\section*{Bias of exponential extrapolation on power-law sequences}

\subsection*{1. Premises and conventions}

A hierarchy of basis sets is labelled by the cardinal number $X$; the levels $X=3,4,5$ are written T, Q, 5. Let $E_X$ be the correlation energy at level $X$ and $E_\infty$ its basis-set limit. The \emph{error} of any estimate is the estimate minus $E_\infty$; in particular $\varepsilon_X=E_X-E_\infty$. A positive error means that the estimate lies above the limit.

\textbf{P1 (sequence).} The energies follow a power law,
\begin{equation}
E_X=E_\infty+A\,X^{-p},\qquad A>0,\quad p>0,
\label{eq:power}
\end{equation}
with $A$ and $p$ independent of $X$. Section 7 relaxes this premise.

\textbf{P2 (data).} Three consecutive energies $E_{X-1}$, $E_X$, $E_{X+1}$ are known. From here on $X>1$ denotes the \emph{middle} level, so TQ5 has $X=4$. Put $h=1/X$. Order symbols refer to $X\to\infty$ with all other parameters fixed.

\textbf{P3 (extrapolation).} A constant plus a decaying exponential is passed through the three points,
\begin{equation}
E_{X+j}=E_{\mathrm{exp}}+b\,q^{\,j},\qquad q=e^{-a},\quad j=-1,0,1,
\label{eq:fit}
\end{equation}
and the constant $E_{\mathrm{exp}}$ is taken as the estimate of the limit. Its error is called the \emph{bias}.

Define the backward, forward and second differences
\begin{equation}
\Delta_-=E_X-E_{X-1},\qquad \Delta_+=E_{X+1}-E_X,\qquad S=\Delta_+-\Delta_- .
\label{eq:diff}
\end{equation}
The function $x^{-p}$ is strictly decreasing and strictly convex for $x>0$. Hence P1 gives
\begin{equation}
\Delta_-<\Delta_+<0,\qquad S>0 .
\label{eq:signs}
\end{equation}

\subsection*{2. The exponential fit is the Aitken transform}

Subtract neighbouring members of \eqref{eq:fit} to eliminate $E_{\mathrm{exp}}$:
\begin{equation}
\Delta_+=b\,(q-1),\qquad \Delta_-=b\,\frac{q-1}{q}.
\end{equation}
The quotient of these equations fixes $q$, and the first of them then fixes $b$:
\begin{equation}
q=\frac{\Delta_+}{\Delta_-},\qquad b=\frac{\Delta_+}{q-1}=\frac{\Delta_+\Delta_-}{S}.
\label{eq:qb}
\end{equation}
By \eqref{eq:signs}, $0<q<1$ and $b>0$. The fit therefore exists, is unique and has a positive decay constant $a=-\ln q$.

The members $j=0$ and $j=1$ of \eqref{eq:fit} give $E_{\mathrm{exp}}=E_X-b=E_{X+1}-bq$, that is,
\begin{equation}
E_{\mathrm{exp}}=E_X+K_0=E_{X+1}+K_+,\qquad
K_0=-\frac{\Delta_+\Delta_-}{S},\qquad K_+=-\frac{\Delta_+^2}{S}.
\label{eq:aitken}
\end{equation}
This is Aitken's $\Delta^2$ transform. The same estimate is reached by two different corrections: $K_0$ is measured from the middle point, $K_+$ from the last point. Both are negative, and
\begin{equation}
K_+=K_0-\Delta_+ .
\label{eq:kk}
\end{equation}
Since $K_+=\Delta_+\,q/(1-q)=\Delta_+(q+q^2+\dots)$, the transform continues the energy increments beyond $X+1$ as a geometric series with the last known ratio $q$.

\subsection*{3. The bias in closed form}

The limit $E_\infty$ cancels from the differences \eqref{eq:diff}, so they can be formed from the errors. Subtract $E_\infty$ from the first form of \eqref{eq:aitken} and use the common denominator $S=\varepsilon_{X+1}-2\varepsilon_X+\varepsilon_{X-1}$. The numerator is
\begin{equation}
\varepsilon_X(\varepsilon_{X+1}-2\varepsilon_X+\varepsilon_{X-1})
-(\varepsilon_{X+1}-\varepsilon_X)(\varepsilon_X-\varepsilon_{X-1})
=\varepsilon_{X+1}\varepsilon_{X-1}-\varepsilon_X^2 ,
\end{equation}
because the products $\varepsilon_X\varepsilon_{X\pm1}$ cancel. Thus
\begin{equation}
E_{\mathrm{exp}}-E_\infty=
\frac{\varepsilon_{X+1}\varepsilon_{X-1}-\varepsilon_X^2}{\varepsilon_{X+1}-2\varepsilon_X+\varepsilon_{X-1}} .
\label{eq:bias}
\end{equation}
The bias vanishes if and only if the three errors form a geometric progression.

Now use P1 in the form $\varepsilon_{X\pm1}=\varepsilon_X(1\pm h)^{-p}$. The bias as a fraction of the middle-point error is
\begin{equation}
r\equiv\frac{E_{\mathrm{exp}}-E_\infty}{\varepsilon_X}=\frac{N}{D},
\label{eq:r}
\end{equation}
with
\begin{equation}
N=(1-h^2)^{-p}-1,\qquad D=(1+h)^{-p}+(1-h)^{-p}-2 .
\label{eq:ND}
\end{equation}
The fraction $r$ depends on $p$ and $X$ and is independent of $A$ and $E_\infty$.

The sign follows at once. We have $N>0$ because $0<1-h^2<1$, and $D=S/\varepsilon_X>0$ by \eqref{eq:signs}. The bias is therefore positive. Together with $K_+<0$ this gives
\begin{equation}
E_\infty<E_{\mathrm{exp}}<E_{X+1}.
\label{eq:order}
\end{equation}
The exponential fit improves on the largest basis but stops short of the limit. For a negative correlation energy it underestimates the magnitude.

\subsection*{4. Asymptotic size of the bias}

For $\lvert z\rvert<1$ the binomial series reads
\begin{equation}
(1-z)^{-p}=\sum_{k=0}^\infty\frac{(p)_k}{k!}\,z^k,\qquad (p)_k=p(p+1)\cdots(p+k-1),\quad (p)_0=1 .
\label{eq:binom}
\end{equation}
It applies because $0<h<1$ by P2. Put $z=h^2$ in $N$ and $z=\mp h$ in $D$. The constant terms cancel, and so do the odd powers in $D$:
\begin{equation}
N=\sum_{k=1}^\infty n_k h^{2k},\quad n_k=\frac{(p)_k}{k!};\qquad
D=\sum_{k=1}^\infty w_k h^{2k},\quad w_k=\frac{2\,(p)_{2k}}{(2k)!}.
\label{eq:series}
\end{equation}
The first two terms of each series are
\begin{equation}
N=p\,h^2\left[1+\frac{p+1}{2}\,h^2+O(h^4)\right],
\end{equation}
\begin{equation}
D=p(p+1)\,h^2\left[1+\frac{(p+2)(p+3)}{12}\,h^2+O(h^4)\right].
\end{equation}
Divide. The prefactors give $1/(p+1)$, and the coefficient of $h^2$ in the quotient of the brackets is
\begin{equation}
\frac{p+1}{2}-\frac{(p+2)(p+3)}{12}=-\frac{p(p-1)}{12}.
\end{equation}
Hence
\begin{equation}
\boxed{\;r=\frac{1}{p+1}\left[1-\frac{p(p-1)}{12\,X^2}+O(X^{-4})\right]\;}
\label{eq:main}
\end{equation}
Asymptotically the Aitken transform leaves the fraction $1/(p+1)$ of the middle-point error. The bias decays as $A X^{-p}/(p+1)$: the amplitude is reduced, the order of convergence is unchanged.

Measured against the error of the largest basis, the fraction is
\begin{equation}
r_+\equiv\frac{E_{\mathrm{exp}}-E_\infty}{\varepsilon_{X+1}}=r\,(1+h)^p
=\frac{1}{p+1}\left[1+\frac{p}{X}+O(X^{-2})\right].
\label{eq:rplus}
\end{equation}
It has the same limit as $r$, but approaches it at first order in $1/X$, whereas $r$ has no first-order term.

\paragraph{Origin of the factor.} From \eqref{eq:binom},
\begin{equation}
\Delta_\pm=-p\,h\,\varepsilon_X\left[1\mp\frac{p+1}{2}\,h+O(h^2)\right],\qquad
q=1-\frac{p+1}{X}+O(X^{-2}).
\label{eq:dpm}
\end{equation}
The ratio of successive increments tends to 1 as $X$ grows, while the fit holds it fixed. Inserting \eqref{eq:dpm} into $b=\Delta_+/(q-1)$ gives $b=\varepsilon_X\,[p/(p+1)+O(h)]$. The fit thus subtracts the fraction $p/(p+1)$ of the middle-point error at leading order.

\paragraph{A bound at finite $X$.} Put $\rho_k=n_k/w_k$. By \eqref{eq:series},
\begin{equation}
r=\frac{\sum_{k\ge1}\rho_k\,w_kh^{2k}}{\sum_{k\ge1}w_kh^{2k}}
\end{equation}
is a mean of the $\rho_k$ with positive weights, and $\rho_1=1/(p+1)$. The coefficients obey
\begin{equation}
\frac{n_{k+1}}{n_k}=\frac{p+k}{k+1},\qquad
\frac{w_{k+1}}{w_k}=\frac{(p+2k)(p+2k+1)}{(2k+1)(2k+2)},
\end{equation}
so that
\begin{equation}
\frac{\rho_{k+1}}{\rho_k}=\frac{2(p+k)(2k+1)}{(p+2k)(p+2k+1)}
=1-\frac{p(p-1)}{(p+2k)(p+2k+1)} .
\end{equation}
For $p>1$ the $\rho_k$ decrease strictly, and their mean lies below $\rho_1$:
\begin{equation}
0<r<\frac{1}{p+1}\qquad(p>1,\ X>1).
\label{eq:bound}
\end{equation}
For $p=1$ all $\rho_k$ are equal and $r=1/2$ at every $X>1$. For $p<1$ they increase and $r>1/(p+1)$.

\subsection*{5. The inverse-cube law}

Set $p=3$ and multiply $N$ and $D$ by $(1-h^2)^3$:
\begin{equation}
(1-h^2)^3N=1-(1-h^2)^3=3h^2-3h^4+h^6,
\end{equation}
\begin{equation}
(1-h^2)^3D=(1-h)^3+(1+h)^3-2(1-h^2)^3=12h^2-6h^4+2h^6 .
\end{equation}
The quotient, written in $X=1/h$, is
\begin{equation}
r=\frac{3X^4-3X^2+1}{2\,(6X^4-3X^2+1)}=\frac14-\frac{1}{8X^2}+O(X^{-4}),
\label{eq:r3}
\end{equation}
in agreement with \eqref{eq:main}. Asymptotically one quarter of the middle-point error remains. For TQ5, $X=4$, and \eqref{eq:r3} and \eqref{eq:rplus} give
\begin{equation}
r=0.2421,\qquad r_+=\left(\frac54\right)^3 r=0.4729.
\label{eq:tq5}
\end{equation}
The exponential TQ5 extrapolation of any inverse-cube sequence retains 47 percent of the 5Z error.

\subsection*{6. Removing the leading bias}

By \eqref{eq:aitken} and \eqref{eq:r}, $K_0=-(1-r)\,\varepsilon_X$. Scale this correction by a constant $\lambda$:
\begin{equation}
E_X+\lambda K_0-E_\infty=\bigl[1-\lambda(1-r)\bigr]\varepsilon_X
=\left[1-\lambda\,\frac{p}{p+1}+O(X^{-2})\right]\varepsilon_X .
\label{eq:lambda}
\end{equation}
The term of order $X^{-p}$ vanishes if and only if $\lambda=(p+1)/p$. This defines the rescaled estimate
\begin{equation}
\boxed{\;E_{\mathrm{mid}}=E_X-\frac{p+1}{p}\,
\frac{(E_{X+1}-E_X)(E_X-E_{X-1})}{E_{X+1}-2E_X+E_{X-1}}\;}
\label{eq:mid}
\end{equation}
Its error follows from \eqref{eq:lambda} and \eqref{eq:main}:
\begin{equation}
E_{\mathrm{mid}}-E_\infty=\frac{(p+1)\,r-1}{p}\,\varepsilon_X
=-\frac{p-1}{12}\,A\,X^{-p-2}+O(X^{-p-4}).
\label{eq:miderr}
\end{equation}
Two powers of $X$ are gained, because $r$ is even in $h$. For $p>1$ the bound \eqref{eq:bound} makes this error negative at every $X>1$. With \eqref{eq:order}, the two estimates then bracket the limit:
\begin{equation}
E_{\mathrm{mid}}<E_\infty<E_{\mathrm{exp}}\qquad(p>1).
\label{eq:bracket}
\end{equation}
For $p=3$ the factor is $4/3$, and \eqref{eq:r3} gives
\begin{equation}
\frac{E_{\mathrm{mid}}-E_\infty}{\varepsilon_X}=\frac{4r-1}{3}
=-\frac{3X^2-1}{3\,(6X^4-3X^2+1)} .
\label{eq:mid3}
\end{equation}

\paragraph{Choice of the reference point.} Apply the same factor to the correction measured from the last point. By \eqref{eq:kk},
\begin{equation}
E_{\mathrm{last}}\equiv E_{X+1}+\frac{p+1}{p}\,K_+
=E_X+\Delta_++\frac{p+1}{p}\,(K_0-\Delta_+)
=E_{\mathrm{mid}}-\frac{\Delta_+}{p}.
\label{eq:last}
\end{equation}
With \eqref{eq:dpm} and \eqref{eq:miderr},
\begin{equation}
E_{\mathrm{last}}-E_\infty=A\,X^{-p-1}+O(X^{-p-2}).
\end{equation}
This version also removes the term in $X^{-p}$, but gains one power of $X$ instead of two. The two forms of \eqref{eq:aitken} are no longer equivalent once the correction is scaled.

\paragraph{Choice of the exponent.} Let the factor be built from a trial exponent $p'>0$, so that $\lambda=(p'+1)/p'$. Then \eqref{eq:lambda} gives
\begin{equation}
\lim_{X\to\infty}\frac{E_X+\lambda K_0-E_\infty}{\varepsilon_X}
=1-\frac{p\,(p'+1)}{p'(p+1)}=\frac{p'-p}{p'(p+1)} .
\end{equation}
The constant factor $\lambda=(p'+1)/p'$ therefore removes the leading bias if and only if $p'=p$.

\subsection*{7. Sequences with higher-order terms}

Replace P1 by
\begin{equation}
\varepsilon_X=A\,Y^{-p}\left(1+c\,Y^{-2}\right),\qquad Y=X+d,
\label{eq:general}
\end{equation}
with real constants $c$ and $d$. Expansion in $1/X$ gives
\begin{equation}
\varepsilon_X=A\,X^{-p}\left[1-\frac{p\,d}{X}+\frac{c+\tfrac12p(p+1)d^2}{X^2}+O(X^{-3})\right],
\label{eq:generalX}
\end{equation}
so $d$ and $c$ can reproduce any coefficients of $X^{-p-1}$ and $X^{-p-2}$.

The estimates \eqref{eq:aitken}, \eqref{eq:mid} and \eqref{eq:last} contain the three energies but not $X$ itself. For $c=0$ and $Y>1$, all error formulas above therefore hold with $X$ replaced by $Y$.

For $c\ne0$ take $Y$ large enough that \eqref{eq:signs} holds, and put $\eta=1/Y$. With the mean difference $G=(\Delta_++\Delta_-)/2$ we have $\Delta_\pm=G\pm S/2$, and hence
\begin{equation}
-K_0=\frac{G^2}{S}-\frac{S}{4}.
\label{eq:GS}
\end{equation}
Apply \eqref{eq:binom} to each of the two powers in \eqref{eq:general}:
\begin{equation}
G=-p\,A\,Y^{-p}\,\eta\left[1+g\,\eta^2+O(\eta^4)\right],\qquad
g=\frac{(p+1)(p+2)}{6}+\frac{(p+2)\,c}{p},
\end{equation}
\begin{equation}
S=p(p+1)\,A\,Y^{-p}\,\eta^2\left[1+s\,\eta^2+O(\eta^4)\right],\qquad
s=(p+2)(p+3)\left[\frac1{12}+\frac{c}{p(p+1)}\right].
\end{equation}
Insert both into \eqref{eq:GS}:
\begin{equation}
-\frac{p+1}{p}\,K_0=A\,Y^{-p}\left[1+\kappa\,\eta^2+O(\eta^4)\right],
\end{equation}
\begin{equation}
\kappa=2g-s-\frac{(p+1)^2}{4}=\frac{p-1}{12}+\frac{(p-1)(p+2)}{p(p+1)}\,c .
\end{equation}
Adding $K_0$ to $\varepsilon_X$ gives $E_{\mathrm{exp}}-E_\infty=A\,Y^{-p}\,[1/(p+1)+O(\eta^2)]$. The limiting fraction $1/(p+1)$ is thus unaffected by $c$ and $d$. Adding the scaled correction instead leaves $A\,Y^{-p}(c-\kappa)\eta^2$ at leading order, that is,
\begin{equation}
E_{\mathrm{mid}}-E_\infty=\left[\frac{2c}{p(p+1)}-\frac{p-1}{12}\right]A\,Y^{-p-2}+O(Y^{-p-4}).
\label{eq:generalerr}
\end{equation}
The estimate \eqref{eq:mid} removes the terms in $X^{-p}$ and $X^{-p-1}$ together, without knowledge of $d$. The sign of the remainder now depends on $c$; the bracket \eqref{eq:bracket} was proved for $c=0$.

To see what the third energy contributes, solve \eqref{eq:power} for the limit with two energies. Elimination of $A$ between the levels $X$ and $X+1$ gives
\begin{equation}
E_{\mathrm{2pt}}=\frac{(X+1)^pE_{X+1}-X^pE_X}{(X+1)^p-X^p},
\label{eq:two}
\end{equation}
which equals $E_\infty$ under P1. Under \eqref{eq:generalX} its error has the numerator $(X+1)^p\varepsilon_{X+1}-X^p\varepsilon_X=A\,p\,d\,X^{-2}+O(X^{-3})$ and the denominator $p\,X^{p-1}[1+O(X^{-1})]$. Therefore
\begin{equation}
E_{\mathrm{2pt}}-E_\infty=A\,d\,X^{-p-1}+O(X^{-p-2}).
\end{equation}
For $d\neq0$ the third energy, used as in \eqref{eq:mid}, gains at least one power of $X$ over \eqref{eq:two}.

\subsection*{8. Illustration: MP2 correlation energy of F$^-$ over TQ5}

Model the second-order M{\o}ller--Plesset (MP2) correlation energy of the fluoride ion by \eqref{eq:general} with $c=0$ and the assumed parameters $p=3$, $E_\infty=-0.35\,E_{\mathrm h}$ and $A=1.0\,E_{\mathrm h}$, where $E_{\mathrm h}$ is the hartree. Sequence I has $d=0$ and obeys P1. Sequence II has an assumed shift $d=0.5$. All energies below belong to this model; they are not results of an MP2 calculation on the ion.

Sequence I has the energies
\begin{equation}
E_3=-0.312963\,E_{\mathrm h},\qquad E_4=-0.334375\,E_{\mathrm h},\qquad E_5=-0.342000\,E_{\mathrm h}.
\end{equation}
Their differences are $\Delta_-=-21.412\,\mathrm{m}E_{\mathrm h}$ and $\Delta_+=-7.625\,\mathrm{m}E_{\mathrm h}$. Equations \eqref{eq:qb} and \eqref{eq:aitken} give $q=0.356$ and $K_0=-11.842\,\mathrm{m}E_{\mathrm h}$, so that
\begin{equation}
E_{\mathrm{exp}}=E_4+K_0=-0.346217\,E_{\mathrm h},\qquad
E_{\mathrm{mid}}=E_4+\tfrac43K_0=-0.350164\,E_{\mathrm h}.
\end{equation}
The errors for both sequences, in $\mathrm{m}E_{\mathrm h}$, are:

\begin{center}
\begin{tabular}{lrr}
\hline
Estimate & Sequence I & Sequence II \\
\hline
$E_3$ (T) & $37.037$ & $23.324$ \\
$E_4$ (Q) & $15.625$ & $10.974$ \\
$E_5$ (5) & $8.000$ & $6.011$ \\
$E_{\mathrm{exp}}$, Eq.~\eqref{eq:aitken} & $3.783$ & $2.675$ \\
$E_{\mathrm{last}}$, Eq.~\eqref{eq:last} & $2.377$ & $1.563$ \\
$E_{\mathrm{mid}}$, Eq.~\eqref{eq:mid} & $-0.164$ & $-0.091$ \\
$E_{\mathrm{2pt}}$ (Q5), Eq.~\eqref{eq:two} & $0$ & $0.803$ \\
\hline
\end{tabular}
\end{center}

In sequence I the exponential fit leaves 24.2 percent of the QZ error and 47.3 percent of the 5Z error, as \eqref{eq:tq5} requires. Scaling the correction by $4/3$ from the last point leaves 29.7 percent of the 5Z error. Scaling it from the middle point overshoots the limit by 2.1 percent of the 5Z error, a reduction of the bias in magnitude by a factor of 23.

In sequence II, \eqref{eq:r3} and \eqref{eq:mid3} apply at $Y=4.5$. The exponential fit leaves 24.4 percent of the QZ error, and $E_{\mathrm{mid}}$ has the smallest absolute error of the four extrapolations. In both sequences $E_{\mathrm{mid}}$ and $E_{\mathrm{exp}}$ enclose the limit, in accordance with \eqref{eq:bracket}.

Scaling the correction as in Section 6 changes the order of convergence, as the plot shows by continuing the errors of sequence I to larger $X$, with the assumed $p=3$ and $A=1.0\,E_{\mathrm h}$ held fixed. On logarithmic axes the curve of $E_{\mathrm{exp}}$ becomes parallel to that of the largest basis, both falling as $X^{-p}$, whereas the errors of $E_{\mathrm{last}}$ and $E_{\mathrm{mid}}$ approach the steeper laws $X^{-p-1}$ and $X^{-p-2}$. The error of $E_{\mathrm{mid}}$ is negative and is drawn with its sign reversed.

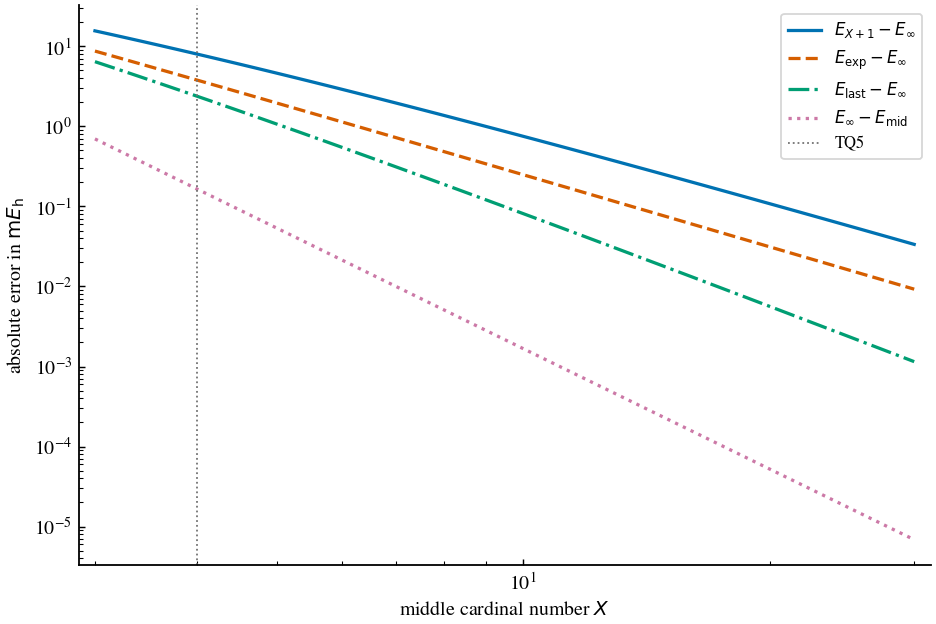

